# Which facets survive? An intermediate growth facet in a patterned window

A silicon crystal grows epitaxially in a long oxide stripe. All its facets contain the stripe direction, so its shape is described by one cross-section, in which each facet is a straight line. The problems below find out when a facet between two neighbours widens and when it vanishes. At each **Predict** prompt, write down your guess before reading on.

**Premises and conventions.**

- Facets 1, 2 and 3 follow one another from left to right on a convex crystal. Their outward unit normals $\mathbf n_1,\mathbf n_2,\mathbf n_3$ lie in the cross-section.
- $A$ is the angle between $\mathbf n_1$ and $\mathbf n_2$, and $B$ is the angle between $\mathbf n_2$ and $\mathbf n_3$. Both are positive, and $A+B<\pi$.
- Facet $i$ lies on the line $\mathbf n_i\cdot\mathbf r=h_i$, with the crystal on the side $\mathbf n_i\cdot\mathbf r\le h_i$.
- Facet $i$ advances along its normal at speed $v_i=dh_i/dt$. This speed is the same everywhere on the facet, does not depend on the facet's width and is constant in time.

## Problem 1. Where are the two edges?

Choose axes with $y$ along $\mathbf n_2$ and $x$ pointing right along facet 2. Find the $x$ coordinates of the edges that facet 2 shares with facets 1 and 3.

**Predict.** If facet 1 alone advances, does the left edge of facet 2 move left or right?

### Solution

In these axes

$$\mathbf n_1=(-\sin A,\cos A),\qquad \mathbf n_2=(0,1),\qquad \mathbf n_3=(\sin B,\cos B).$$

Both edges lie on facet 2, so both have $y=h_2$. The left edge also lies on facet 1, which requires $-x_{12}\sin A+h_2\cos A=h_1$. The right edge also lies on facet 3, which requires $x_{23}\sin B+h_2\cos B=h_3$. Therefore

$$x_{12}=\frac{h_2\cos A-h_1}{\sin A},\qquad x_{23}=\frac{h_3-h_2\cos B}{\sin B}.$$

An increase of $h_1$ lowers $x_{12}$: the left edge moves left. An advancing neighbour thus lengthens facet 2.

## Problem 2. How fast does the width change?

Find the width $L_2$ of facet 2 in the cross-section and its rate of change.

**Predict.** The neighbours enter with a positive sign. What sign will $v_2$ have if both $A$ and $B$ are acute?

### Solution

The width is the difference of the edge positions:

$$L_2=x_{23}-x_{12}=\frac{h_1}{\sin A}+\frac{h_3}{\sin B}-h_2(\cot A+\cot B).$$

Differentiating with the angles fixed gives

$$\frac{dL_2}{dt}=\frac{v_1}{\sin A}+\frac{v_3}{\sin B}-v_2(\cot A+\cot B).$$

For acute angles both cotangents are positive, so the advance of facet 2 itself reduces its width. The sum of the cotangents is

$$\cot A+\cot B=\frac{\sin(A+B)}{\sin A\,\sin B}\equiv K.$$

Since $A$, $B$ and $A+B$ all lie between $0$ and $\pi$, $K$ is positive even when one of the two angles is obtuse.

## Problem 3. What is the survival criterion?

Find the speed $v^*$ of facet 2 at which its width stays constant, and describe what happens on either side of it.

**Predict.** Let both neighbours advance at the same positive speed $v$. Must facet 2 be slower than $v$ to widen?

### Solution

Taking $K$ out of the rate gives

$$\frac{dL_2}{dt}=K\,(v^*-v_2),\qquad \boxed{\,v^*=\frac{v_1\sin B+v_3\sin A}{\sin(A+B)}\,}.$$

Each neighbour's speed is weighted by the sine of the angle on the *other* side of facet 2. Because $K>0$, there are three cases:

- $v_2<v^*$: facet 2 widens.
- $v_2=v^*$: facet 2 keeps its width.
- $v_2>v^*$: facet 2 shrinks. From an initial width $L_2(0)$ it reaches zero width after

$$\tau=\frac{L_2(0)}{K\,(v_2-v^*)},$$

provided that facets 1 and 3 are still present until then.

Now the prediction. For $v_1=v_3=v>0$ the sum-to-product and double-angle formulas give

$$\frac{v^*}{v}=\frac{\sin A+\sin B}{\sin(A+B)}=\frac{\cos\frac{A-B}{2}}{\cos\frac{A+B}{2}}>1.$$

The inequality follows from $|A-B|<A+B<\pi$. Facet 2 can therefore be somewhat faster than both neighbours and still widen. 

## Problem 4. Can a vanished facet come back?

Suppose facet 2 has just reached zero width, so that facets 1 and 3 meet at a corner $P$. Find the speed of $P$ along $\mathbf n_2$, and decide when facet 2 opens at the corner. Assume that a facet of orientation 2 has the speed $v_2$ at any width, however small.

**Predict.** Which speed must facet 2 fall behind in order to cut off the corner?

### Solution

Write $\mathbf n_2$ as a combination of its neighbours, $\mathbf n_2=a\,\mathbf n_1+b\,\mathbf n_3$. The two components of this equation are

$$-a\sin A+b\sin B=0,\qquad a\cos A+b\cos B=1,$$

with the solution

$$a=\frac{\sin B}{\sin(A+B)},\qquad b=\frac{\sin A}{\sin(A+B)}.$$

The corner lies on facets 1 and 3, so $\mathbf n_1\cdot\mathbf P=h_1$ and $\mathbf n_3\cdot\mathbf P=h_3$. Its height along $\mathbf n_2$ is therefore

$$H=\mathbf n_2\cdot\mathbf P=a h_1+b h_3,\qquad \frac{dH}{dt}=a v_1+b v_3=v^*.$$

The critical speed is the speed of the corner of facets 1 and 3, measured along $\mathbf n_2$. Substituting $H$ into the width of Problem 2 gives

$$L_2=K\,(H-h_2).$$

At zero width $h_2=H$. If $v_2<v^*$, the plane of facet 2 falls behind the corner, cuts it off and opens a facet. If $v_2\ge v^*$, no facet opens. The same inequality thus governs both survival and reappearance.

## Problem 5. What does it say for (311) between (100) and (111)?

Take a stripe along $[1\bar10]$, a member of the $\langle110\rangle$ family, on a (001) silicon surface. The top facet is (001), next to it lies (113), and then (111). These represent the {100}, {311} and {111} families, whose speeds are $v_{100}$, $v_{311}$ and $v_{111}$. Find the angles and the survival criterion for the {311} facet.

**Predict.** Can you write $[113]$ as a sum of multiples of $[001]$ and $[111]$? What would that give you?

### Solution

In a cubic crystal the normal of $(hkl)$ is parallel to $[hkl]$. The scalar products of $[1\bar10]$ with $[001]$, $[113]$ and $[111]$ are all zero, so the three normals lie in the cross-section. The angles follow from

$$\cos A=\frac{3}{\sqrt{11}},\qquad \cos B=\frac{5}{\sqrt{33}},\qquad \cos(A+B)=\frac1{\sqrt3}.$$

This gives $A$ = 25.24°, $B$ = 29.50° and $A+B$ = 54.74°.

The Miller vectors satisfy $[113]=2\,[001]+[111]$. Their lengths are $\sqrt{11}$, $1$ and $\sqrt3$, so the unit normals obey

$$\mathbf n_{113}=\frac{2\,\mathbf n_{001}+\sqrt3\,\mathbf n_{111}}{\sqrt{11}}.$$

These coefficients are the $a$ and $b$ of Problem 4. The {311} facet widens if and only if

$$\boxed{\,v_{311}<v^*=\frac{2\,v_{100}+\sqrt3\,v_{111}}{\sqrt{11}}\,}.$$

If {111} does not grow at all, the threshold is 0.603 $v_{100}$. If {111} grows as fast as {100}, it rises to 1.13 $v_{100}$.

## Problem 6. Two growth recipes in the oxide stripe

Consider a model stripe with vertical oxide sidewalls and a mirror-symmetric crystal profile. The following values are assumed:

- The speeds are $v_{100}$ = 2 nm/s and $v_{111}$ = 0.6 nm/s in both recipes.
- Recipe P has $v_{311}$ = 1.2 nm/s, and recipe Q has $v_{311}$ = 1.9 nm/s.
- The initial widths are 1000 nm for the top (100) facet, 200 nm for each (311) facet and 100 nm for each (111) facet.
- Each (111) facet ends at a sidewall, which rises 300 nm above the initial contact line.
- Growth lasts 150 s.

Does the (311) facet survive in each recipe?

**Predict.** In both recipes $v_{311}$ lies between $v_{111}$ and $v_{100}$. Will the outcomes be the same?

### Solution

**The threshold.** Both recipes share the critical speed $v^*$ = 1.52 nm/s. Recipe P lies below it and recipe Q above it, so (311) widens in P and shrinks in Q.

The comparison of $v_{311}$ with $v^*$ is plotted here for any ratio $v_{111}/v_{100}$ up to 1, with the angles of Problem 5 held fixed and all speeds divided by $v_{100}$. The (311) facet widens below the threshold line and shrinks above it. Both recipes have $v_{111}/v_{100}$ = 0.3 and lie between the lines $v_{311}=v_{111}$ and $v_{311}=v_{100}$, but on opposite sides of the threshold.

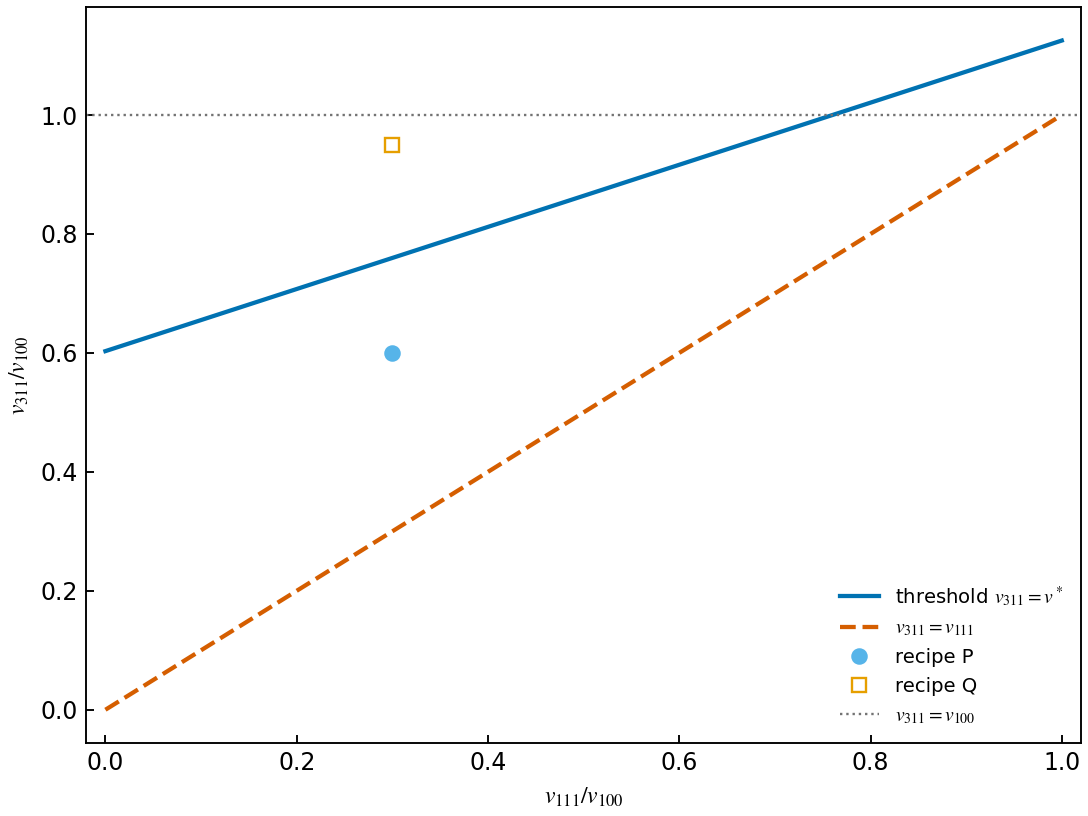

**The neighbours.** The criterion presumes that (100) and (111) remain. The width formula of Problem 2 checks this too. The top facet has a {311} neighbour at angle $A$ on each side, so its width $L_{100}$ obeys

$$\frac{dL_{100}}{dt}=\frac{2\,(v_{311}-v_{100}\cos A)}{\sin A}.$$

The sidewall bounds the (111) facet like a plane with a horizontal normal and zero speed. Its angle to the (111) normal is $C=\pi/2-(A+B)$, which gives

$$\frac{dL_{111}}{dt}=\frac{v_{311}}{\sin B}-v_{111}(\cot B+\cot C).$$

The rates are:

| Rate of change of width | Recipe P (nm/s) | Recipe Q (nm/s) |
|---|---:|---:|
| top (100) | −2.86 | 0.427 |
| each (311) | 1.24 | −1.48 |
| each (111) | 0.528 | 1.95 |

As a check, the horizontal projections of all facets must add up to the fixed window width:

$$\frac{dL_{100}}{dt}+2\cos A\,\frac{dL_{311}}{dt}+2\cos(A+B)\,\frac{dL_{111}}{dt}=0.$$

Both columns satisfy this condition.

**The sidewall.** At fixed horizontal position the contact line of (111) rises at $v_{111}/\cos(A+B)=\sqrt3\,v_{111}$. Over the whole run this amounts to 156 nm, less than the available wall height.

**Recipe P.** At the end of the run each (311) facet is 386 nm wide, the top facet 571 nm and each (111) facet 179 nm. The widths change linearly and are positive at both ends of the run, so all three facets are present throughout. The (311) facet survives.

**Recipe Q.** Both neighbours of (311) widen while it shrinks, so neither can vanish first. The (311) facet disappears after

$$\tau=\frac{L_{311}(0)}{K\,(v_{311}-v^*)},$$

which is 135 s, before the run ends. Then (100) and (111) meet directly. By Problem 4, (311) does not reopen at their corner while these speeds hold.

The outcomes differ although the order of the three speeds is the same. In recipe P, $v_{311}$ lies below $v^*$ and the (311) facet widens; in recipe Q, it lies above $v^*$ and the facet shrinks to zero width before the run ends.